# Flux at a mask edge: response to process and mesh changes

## Result

A solid fills $y>0$ and contains no dopant at $t=0$. The diffusivity $D$ is constant. The surface is held at concentration $C_s$ in the window $x>0$ and sealed by an impermeable mask for $x<0$. With $L=\sqrt{Dt}$, the inward flux for $0<x\ll L$ is

$$J=\frac{DC_s}{\Gamma(3/4)\sqrt{\pi x}\,(Dt)^{1/4}}.\tag{1}$$

The singularity is integrable. Over a mesh cell $0<x<h\ll L$ the mean flux is

$$\bar J=2J(h)\propto C_sD^{3/4}t^{-1/4}h^{-1/2}.\tag{2}$$

Per unit edge length, the window's uptake rate exceeds the one-dimensional value by the finite amount $DC_s/2$. Requiring the first cell's current $h\bar J$ to be at most a small fraction $f$ of this excess gives

$$h\le h_*=\frac{\pi\,\Gamma(3/4)^2}{16}f^2L.\tag{3}$$

## Question

A model of gallium diffusion in silicon has the assumed parameters $C_s$ = 10¹⁹ cm⁻³, $D$ = 10⁻¹² cm²/s at 1400 K, and Arrhenius activation energy $E_a$ = 3.5 eV. Take $t$ = 3600 s, $h$ = 5 nm and $f$ = 0.2. How do $\bar J$ and $h_*$ respond when, with the other inputs fixed, (a) $C_s$ doubles, (b) $t$ doubles, (c) the temperature $T$ rises by $\Delta T$ = 50 K, (d) $h$ halves, (e) $f$ halves?

## Reasoning

(a) The problem is linear, so every flux doubles and $h_*$ is unchanged.

(b) The doped layer thickens and the gradient falls. $\bar J$ is multiplied by $2^{-1/4}$ and $h_*$ by $\sqrt2$.

(c) $D$ rises by the factor

$$\rho=\exp\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T+\Delta T}\right)\right].$$

The thicker layer offsets part of this gain: $\bar J$ rises by $\rho^{3/4}$ and $h_*$ by $\rho^{1/2}$.

(d) The cell lies closer to the singularity. $\bar J$ rises by $\sqrt2$, while its current falls by that factor. Under continued refinement $\bar J$ diverges and the current vanishes.

(e) The flux is unaffected. The cell current scales as $\sqrt h$, so $h_*$ falls to a quarter.

## Calculation

The model's baseline is $L$ = 600 nm, $\bar J$ = 1.68 × 10¹² cm⁻² s⁻¹ and $h_*$ = 7.08 nm, with $\rho$ = 2.72. The table gives ratios of new to baseline values. The series column uses the cell average of (4) below, summed through $n=10$.

| Change | $\bar J$ from (2) | $\bar J$ from series | $h_*$ from (3) |
|---|---|---|---|
| (a) | 2 | 2.0000 | 1 |
| (b) | 0.8409 | 0.8407 | 1.41 |
| (c) | 2.1176 | 2.1168 | 1.65 |
| (d) | 1.4142 | 1.4135 | 1 |
| (e) | 1 | 1 | 1/4 |

The mesh satisfies (3) at baseline and in cases (a) to (d). Case (e) requires refinement to 1.77 nm.

## Proof

The Laplace transform $c$ of the concentration obeys $\nabla^2c=q^2c$, with $q=\sqrt{s/D}$. Put $x=\xi^2-\eta^2$ and $y=2\xi\eta$, with $\xi,\eta\ge0$. The equation becomes $c_{\xi\xi}+c_{\eta\eta}=4q^2(\xi^2+\eta^2)c$, and substitution verifies the bounded solution

$$c=\frac{C_s}{2s}\left[e^{-qy}\operatorname{erfc}\big(\sqrt q\,(\eta-\xi)\big)+e^{qy}\operatorname{erfc}\big(\sqrt q\,(\eta+\xi)\big)\right].$$

It equals $C_s/s$ on the window, $\eta=0$. It is even in $\xi$, so no flux crosses the mask, $\xi=0$. On the window $\partial_y=(2\xi)^{-1}\partial_\eta$, and the transformed flux $-D\,\partial_yc$ is $(DC_s/s)\,q\,g(qx)$, where

$$g(z)=\operatorname{erf}\sqrt z+\frac{e^{-z}}{\sqrt{\pi z}}=\frac1{\sqrt{\pi z}}\sum_{n=0}^\infty\frac{(-z)^n}{n!\,(1-2n)}.$$

Termwise inversion on a Hankel contour, $s^{-\nu}\to t^{\nu-1}/\Gamma(\nu)$, gives

$$J=\frac{DC_s}{\sqrt{\pi xL}}\sum_{n=0}^\infty\frac{(-x/L)^n}{n!\,(1-2n)\,\Gamma(3/4-n/2)}.\tag{4}$$

The $n=0$ term is (1). Averaging over the cell replaces $x$ by $h$ and divides each term by $n+1/2$, which yields (2) at leading order.

Keeping only the $n=0$ term of (4) gives the edge law (1), and the plot compares it with the series through $n=10$, both divided by the one-dimensional flux $J_{1D}=DC_s/(\sqrt{\pi}\,L)$ so that they depend only on $x/L$. The two follow the same $x^{-1/2}$ line near the edge, including the whole of a cell of width $h_*$ = 0.012 $L$, marked for $f$ = 0.2. They separate as $x$ approaches $L$, where the series levels off toward $J_{1D}$ while (1) keeps falling.

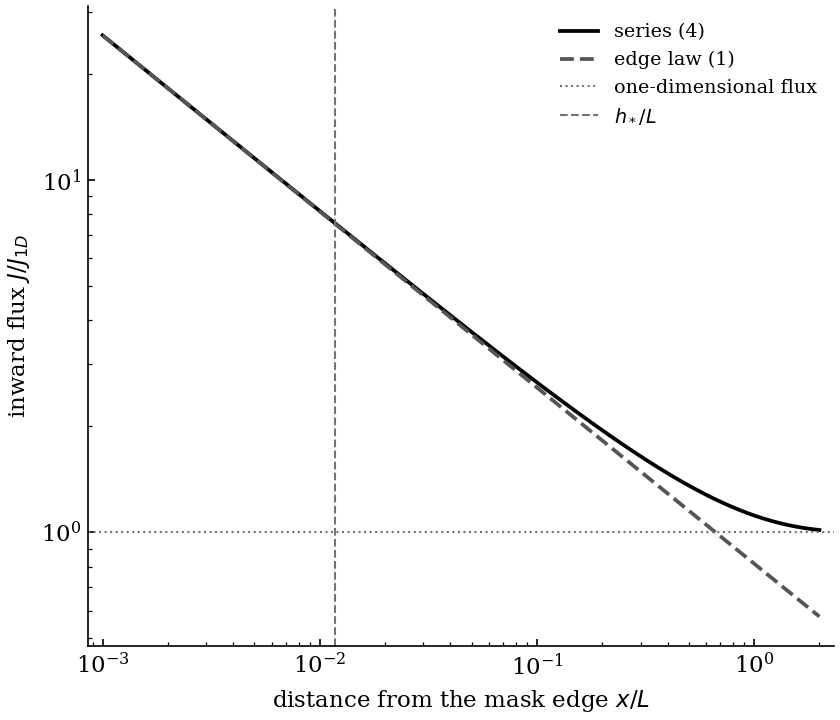

The one-dimensional solution $(C_s/s)e^{-qy}$ corresponds to $g=1$. Since $\int_0^\infty(g-1)\,dz=1/2$, the excess rate has the transform $DC_s/(2s)$ and equals $DC_s/2$. Setting $h\bar J=fDC_s/2$ gives (3).